# Conversion of hydrogen chloride over a liquid metal source

The source zone of a hydride vapour epitaxy reactor is modelled here as a liquid metal M that turns hydrogen chloride into a gaseous monochloride:

$$\mathrm{M(l)}+\mathrm{HCl(g)}\rightleftharpoons \mathrm{MCl(g)}+\tfrac12\,\mathrm{H_2(g)}. \tag{1}$$

The **conversion** $x$ is the fraction of the entering HCl that leaves as MCl. It fixes both the metal flow delivered by the source and the fraction $1-x$ of HCl that passes through unreacted.

## Premises and conventions

1. The source has a uniform temperature $T$ and a constant total pressure.
2. The metal is a pure liquid and is not used up. Its chemical potential is taken to be the standard value $\mu^\circ_{\mathrm M}(T)$, so its activity is 1.
3. The gas is an ideal mixture of HCl, MCl, H₂ and an inert species. Reaction (1) is the single reaction of the model, which contains no higher chlorides, dimers, metal vapour or condensed chloride.
4. The feed contains HCl with mole fraction $y>0$ and H₂ with mole fraction $z$, where $0\le z\le 1-y$. The remainder is inert, and no MCl enters.
5. Each portion of the feed passes through the source without exchanging gas with other portions, and leaves in equilibrium with the liquid.

Pressures in formulas are pure numbers, measured in units of the standard pressure $p^\circ$. The total pressure is $P$, the inlet pressure of HCl is $p_0=yP$, and the inlet pressure of hydrogen is $zP$. The symbols $p_{\mathrm{HCl}}$, $p_{\mathrm{MCl}}$ and $p_{\mathrm{H_2}}$ denote partial pressures after reaction. The equilibrium constant refers to reaction (1) as written, with one mole of HCl:

$$K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right),\qquad \Delta G^\circ=\mu^\circ_{\mathrm{MCl}}+\tfrac12\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm{HCl}}-\mu^\circ_{\mathrm M}. \tag{2}$$

Here $R$ is the gas constant and the $\mu^\circ$ are standard chemical potentials at $T$.

## Statement

**General feed.** Under premises 1–5 the conversion is the unique root in $0<x<1$ of

$$\frac{x}{1-x}\sqrt{P\,\frac{2z+yx}{2+yx}}=K. \tag{3}$$

It rises with $K$ and falls when any one of $P$, $y$ and $z$ is raised with the other two held fixed. In terms of the outlet pressure of hydrogen, equation (3) reads

$$x=\frac{K}{K+\sqrt{p_{\mathrm{H_2}}}}. \tag{4}$$

**Excess hydrogen.** For $y\ll z$ the hydrogen pressure in (4) may be replaced by its inlet value. The result,

$$x_{\mathrm H}=\frac{K}{K+\sqrt{zP}}, \tag{5}$$

is independent of the HCl supply. It overestimates the conversion, and for any $z>0$ the ratios $x_{\mathrm H}/x$ and $(1-x)/(1-x_{\mathrm H})$ both lie between 1 and $1+y(1-z)/(4z)$.

**Inert carrier.** For $z=0$ all the hydrogen comes from the reaction itself, and the conversion solves

$$x^{3/2}\sqrt{\frac{p_0}{2}}=K(1-x)\sqrt{1+\frac{yx}{2}}. \tag{6}$$

For a dilute feed, $y\ll1$, this reduces to an equation for the dilute conversion $x_{\mathrm d}$:

$$x_{\mathrm d}^{3/2}\sqrt{\frac{p_0}{2}}=K(1-x_{\mathrm d}). \tag{7}$$

Its root underestimates the conversion, and the ratios $x/x_{\mathrm d}$ and $(1-x_{\mathrm d})/(1-x)$ both lie between 1 and $1+y/4$. With the abbreviations

$$a=K\sqrt{\frac{2}{p_0}},\qquad b=\frac{3\sqrt3}{2a}, \tag{8}$$

the root is

$$x_{\mathrm d}=\begin{cases}\dfrac{3}{4\cos^2\left(\frac13\arccos b\right)}, & b\le1,\\[3ex] \dfrac{3}{4\cosh^2\left(\frac13\operatorname{arcosh} b\right)}, & b\ge1.\end{cases} \tag{9}$$

## Proof

### Step 1. Material balance

By premise 5, one mole of feed together with the metal it meets can be treated as a closed system. At conversion $x$, reaction (1) has consumed $yx$ moles of HCl and $yx$ moles of metal. It has produced $yx$ moles of MCl and $yx/2$ moles of H₂. The amounts $n_i$ in the gas, per mole of feed, are therefore as follows.

| Species | At the inlet | At conversion $x$ |
|---|---|---|
| HCl | $y$ | $y(1-x)$ |
| MCl | $0$ | $yx$ |
| H₂ | $z$ | $z+yx/2$ |
| Inert | $1-y-z$ | $1-y-z$ |
| Total, $n$ | $1$ | $1+yx/2$ |

The total grows because each mole of HCl that reacts is replaced by $3/2$ moles of gas. For an ideal mixture Dalton's law gives $p_i=Pn_i/n$, so

$$p_{\mathrm{HCl}}=\frac{p_0(1-x)}{1+yx/2},\qquad p_{\mathrm{MCl}}=\frac{p_0x}{1+yx/2},\qquad p_{\mathrm{H_2}}=P\,\frac{2z+yx}{2+yx}. \tag{10}$$

### Step 2. Equilibrium condition

At fixed temperature and pressure, equilibrium is the state of least Gibbs energy. An ideal gas component has the chemical potential $\mu_i^\circ+RT\ln p_i$. With $n_{\mathrm M}$ the amount of liquid, premises 2 and 3 give

$$G=n_{\mathrm M}\mu^\circ_{\mathrm M}+\sum_i n_i\left(\mu_i^\circ+RT\ln p_i\right),$$

where the sum runs over the gases present. A change of $x$ changes both the amounts and the logarithms. The changes of the logarithms cancel in the sum, because at constant $P$

$$\sum_i n_i\,d\ln p_i=\sum_i n_i\left(\frac{dn_i}{n_i}-\frac{dn}{n}\right)=dn-dn=0.$$

By step 1, the derivatives of the amounts with respect to $x$ are $-y$ for the metal and for HCl, $y$ for MCl and $y/2$ for H₂. Collecting the standard potentials by means of (2) gives

$$\frac{dG}{dx}=y\left(\Delta G^\circ+RT\ln Q\right)=yRT\ln\frac{Q}{K},\qquad Q=\frac{p_{\mathrm{MCl}}\sqrt{p_{\mathrm{H_2}}}}{p_{\mathrm{HCl}}}. \tag{11}$$

The Gibbs energy is stationary where $Q=K$, which is the law of mass action. In the ratio of the two chloride pressures (10) the common factor $p_0/(1+yx/2)$ cancels, leaving

$$Q=r(x)\sqrt{p_{\mathrm{H_2}}},\qquad r(x)=\frac{p_{\mathrm{MCl}}}{p_{\mathrm{HCl}}}=\frac{x}{1-x}. \tag{12}$$

Inserting $p_{\mathrm{H_2}}$ from (10) turns $Q=K$ into (3). Alternatively, multiplying $Q=K$ by $1-x$ gives $x\sqrt{p_{\mathrm{H_2}}}=K-Kx$, and collecting the terms in $x$ gives (4). Equation (4) is still implicit, since $p_{\mathrm{H_2}}$ depends on $x$.

### Step 3. Existence, uniqueness and direction of change

The function $Q(x)$ is continuous on $0<x<1$. It tends to 0 as $x\to0$, because $r\to0$ while $p_{\mathrm{H_2}}$ stays below $P$. It grows without bound as $x\to1$, because $r$ diverges while $p_{\mathrm{H_2}}$ tends to a positive limit. Its logarithmic derivative is

$$\frac{d\ln Q}{dx}=\frac{1}{x(1-x)}+\frac{y(1-z)}{(2z+yx)(2+yx)}, \tag{13}$$

and both terms are positive, since $z<1$ by premise 4. Thus $Q$ takes each positive value once, and (3) has one root for every $K>0$. By (11), $G$ falls to the left of this root and rises to the right of it, so the root is the minimum of $G$.

Because $Q$ increases with $x$, a larger $K$ moves the root upwards. At fixed $x$, the hydrogen pressure in (10) is proportional to $P$ and has the derivatives

$$\frac{\partial p_{\mathrm{H_2}}}{\partial z}=\frac{2P}{2+yx}>0,\qquad \frac{\partial p_{\mathrm{H_2}}}{\partial y}=\frac{2Px(1-z)}{(2+yx)^2}>0.$$

Raising $P$, $z$ or $y$ therefore raises $Q$ at every $x$, and the root must move downwards to restore $Q=K$. In particular, at given $K$, $P$ and $y$ the hydrogen-free carrier gives the highest conversion.

### Step 4. Comparing two conversions

Both error bounds follow from one property of the increasing function $r(x)$. For $0<x_1<x_2<1$,

$$\frac{r(x_2)}{r(x_1)}=\frac{x_2}{x_1}\cdot\frac{1-x_1}{1-x_2}. \tag{14}$$

Each factor on the right exceeds 1, so each is smaller than their product. An upper bound on the ratio of the two values of $r$ is thus a bound on the ratio of the conversions and on the ratio of the unreacted fractions. We also use $\sqrt{1+t}<1+t/2$ for $t>0$, which follows by squaring both sides.

### Step 5. Excess hydrogen

For $z>0$, write the outlet pressure of hydrogen as $p_{\mathrm{H_2}}=zP(1+\delta)$. From (10),

$$\delta=\frac{2z+yx}{z(2+yx)}-1=\frac{yx(1-z)}{z(2+yx)},\qquad 0<\delta<\frac{y(1-z)}{2z}.$$

The upper limit uses $x<1$ and $2+yx>2$. As $y/z\to0$, $\delta$ vanishes and (4) becomes (5).

At finite $y/z$, the equilibrium condition gives $r(x)=K/\sqrt{zP(1+\delta)}$, whereas (5) gives $r(x_{\mathrm H})=K/\sqrt{zP}$. Their quotient satisfies

$$1<\frac{r(x_{\mathrm H})}{r(x)}=\sqrt{1+\delta}<1+\frac{y(1-z)}{4z}.$$

Hence $x_{\mathrm H}>x$, and (14) with $x_1=x$ and $x_2=x_{\mathrm H}$ yields the stated bound.

### Step 6. Inert carrier

For $z=0$ the hydrogen pressure in (10) is half the pressure of MCl:

$$p_{\mathrm{H_2}}=\frac{p_0x/2}{1+yx/2}.$$

Substituting this in $r(x)\sqrt{p_{\mathrm{H_2}}}=K$ and multiplying by $(1-x)\sqrt{1+yx/2}$ gives (6). The power $3/2$ consists of one power of $x$ from MCl and half a power from the hydrogen formed with it. The square root on the right of (6) accounts for the growth in the amount of gas. It tends to 1 as $y\to0$, which gives (7).

To compare the two roots, define $f(x)=x^{3/2}/(1-x)=r(x)\sqrt{x}$. Equations (7) and (6) become

$$f(x_{\mathrm d})=a,\qquad f(x)=a\sqrt{1+yx/2}.$$

The function $f$ rises from 0 to infinity on $0<x<1$, since

$$\frac{d\ln f}{dx}=\frac{3}{2x}+\frac{1}{1-x}=\frac{3-x}{2x(1-x)}>0. \tag{15}$$

So $x_{\mathrm d}$ is unique, and $f(x)>f(x_{\mathrm d})$ implies $x>x_{\mathrm d}$. Dividing one equation by the other gives

$$1<\frac{r(x)}{r(x_{\mathrm d})}=\sqrt{\frac{x_{\mathrm d}}{x}}\,\sqrt{1+\frac{yx}{2}}<1+\frac y4.$$

Equation (14) with $x_1=x_{\mathrm d}$ and $x_2=x$ then yields the stated bound, whatever the value of $K$.

### Step 7. Solution of the dilute equation

Put $w=x_{\mathrm d}^{-1/2}$, so that $w>1$. Then $f(x_{\mathrm d})=1/(w^3-w)$, and (7) becomes a cubic without a quadratic term:

$$w^3-w=\frac1a.$$

The substitution $w=(2/\sqrt3)\cos\theta$ and the identity $4\cos^3\theta-3\cos\theta=\cos3\theta$ give

$$w^3-w=\frac{2}{3\sqrt3}\cos3\theta,\qquad\text{so that}\qquad \cos3\theta=b.$$

For $0<b\le1$, the solution $\theta=\frac13\arccos b$ lies in $0\le\theta<\pi/6$. It gives $w>1$ and is therefore the required root. For $b\ge1$, put $w=(2/\sqrt3)\cosh\theta$ instead. The identity $4\cosh^3\theta-3\cosh\theta=\cosh3\theta$ gives $\cosh3\theta=b$, again with $w>1$. Forming $x_{\mathrm d}=1/w^2$ proves (9). The two branches meet at $b=1$, where $x_{\mathrm d}=3/4$.

## Consequences

### High and low conversion in an inert carrier

The dilute conversion depends on $K$ and $p_0$ through the single combination $a$. With $u=1-x_{\mathrm d}$, equation (7) reads $u=(1-u)^{3/2}/a$, which shows that $u<1/a$. For large $a$, expanding $(1-u)^{3/2}=1-\frac32u+O(u^2)$ and inserting the leading value $u=1/a$ gives

$$1-x_{\mathrm d}=\frac1a-\frac{3}{2a^2}+O(a^{-3}). \tag{16}$$

To leading order the unreacted fraction is $\sqrt{p_0/2}\,/K$. For small $a$, the form $x_{\mathrm d}=a^{2/3}(1-x_{\mathrm d})^{2/3}$ is expanded in the same way:

$$x_{\mathrm d}=a^{2/3}-\tfrac23a^{4/3}+O(a^2).$$

### Response to the HCl supply

For a dilute feed, (10) reduces to $p_{\mathrm{MCl}}=xp_0$ and $p_{\mathrm{HCl}}=(1-x)p_0$. In excess hydrogen both pressures are proportional to $p_0$, because $x_{\mathrm H}$ does not contain it. In an inert carrier at fixed $K$, definition (8) gives $d\ln a=-\frac12\,d\ln p_0$, and (15) gives

$$\frac{dx_{\mathrm d}}{d\ln p_0}=-\frac{x_{\mathrm d}(1-x_{\mathrm d})}{3-x_{\mathrm d}}.$$

Differentiating the logarithms of $x_{\mathrm d}p_0$ and $(1-x_{\mathrm d})p_0$ with this result leads to

$$\frac{d\ln p_{\mathrm{MCl}}}{d\ln p_0}=\frac{2}{3-x_{\mathrm d}},\qquad \frac{d\ln p_{\mathrm{HCl}}}{d\ln p_0}=\frac{3}{3-x_{\mathrm d}}. \tag{17}$$

As the conversion goes from 0 to 1, the exponent for the metal chloride rises from $2/3$ to 1, and that for the residual HCl rises from 1 to $3/2$.

### Response to added hydrogen

The equilibrium condition can be written $K(1-x)=x\sqrt{p_{\mathrm{H_2}}}$. The right side is less than $\sqrt P$, so $x\to1$ as $K\to\infty$. By (10), $K(1-x)$ then tends to $\sqrt{P(2z+y)/(2+y)}$. For two feeds with the same $y$, $P$ and $K$, one with hydrogen and one without, it follows that

$$\lim_{K\to\infty}\frac{(1-x)_{z}}{(1-x)_{z=0}}=\sqrt{1+\frac{2z}{y}}. \tag{18}$$

In this limit the factor by which hydrogen raises the unreacted fraction is set by the ratio $z/y$, and it equals 2 for $z=3y/2$.

## Numerical illustration: gallium in nitrogen

A gallium source at 1100 K is fed with 1 % HCl in N₂, which is treated as inert. The total pressure is 100 kPa and the standard pressure is 100 kPa, so $P=1$ and $p_0=y$ = 0.01. The equilibrium constant is an assumed parameter of the model, $K$ = 100, which by (2) corresponds to $\Delta G^\circ$ = −42.1 kJ/mol. The following results belong to this model source and are not measured properties of gallium.

Definitions (8) give $a$ = 1414 and $b$ = 0.00184. Since $b<1$, the first branch of (9) applies and gives $x_{\mathrm d}$ = 0.9992936. The unreacted fraction is 0.07064 %, and the two terms of (16) give 0.07064 %.

Solving (6), which includes the growth in the amount of gas, gives $x$ = 0.9992954. By (10) the gas leaves with partial pressures of 994 Pa of GaCl, 497 Pa of H₂ and 0.701 Pa of HCl. The exponents (17) are 0.9996 for GaCl and 1.4995 for HCl.

The table shows the same source as the nitrogen is replaced by hydrogen, the last row having no nitrogen left. The limiting formula is (9) in the first row and (5) in the others. The deviation is the amount by which the ratio of the larger to the smaller unreacted fraction exceeds 1. Its bound is $y/4$ in the first row and $y(1-z)/(4z)$ in the others.

| $z$ | $1-x$ from (3), % | $1-x$ from the limiting formula, % | Deviation, % | Bound, % |
|---|---|---|---|---|
| 0 | 0.07046 | 0.07064 | 0.249 | 0.250 |
| 0.01 | 0.1220 | 0.09990 | 22.1 | 24.8 |
| 0.1 | 0.3222 | 0.3152 | 2.20 | 2.25 |
| 0.99 | 0.9852 | 0.9852 | 0.00246 | 0.00253 |

Each deviation lies below its bound. The largest occurs in the second row, where $z=y$ and hydrogen is not in excess.

The unreacted fraction $1-x$ from (3) is plotted against $z$ together with the two limiting formulas, for $K$ = 100, $y$ = 0.01 and $P=1$. For $z\ll y$ it levels off close to the inert-carrier value of 0.0706 % given by (9), while for $z\gg y$ it approaches (5) from above and grows nearly as $\sqrt z$. The two limits cross near $z=y/2$, where the feed brings in as much hydrogen as the reaction produces, and there both underestimate the unreacted fraction.

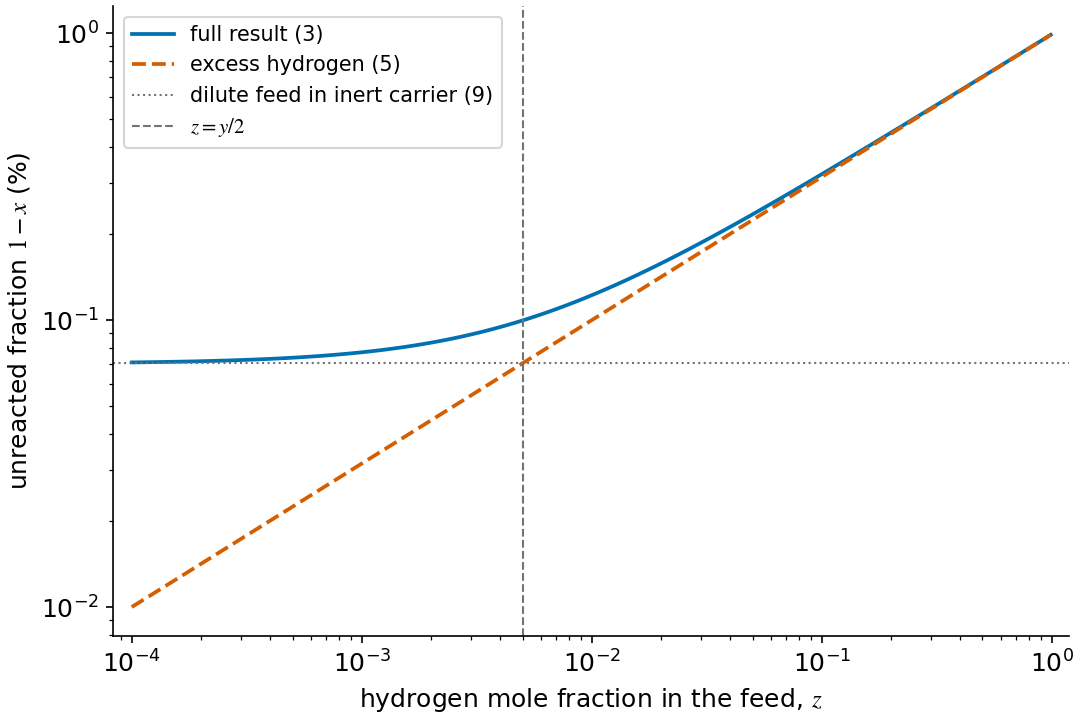

Replacing all the nitrogen by hydrogen multiplies the unreacted fraction by 14.0, compared with the limit 14.1 given by (18). The same replacement lowers the GaCl output, which is $yx$ per mole of feed, by 0.915 %.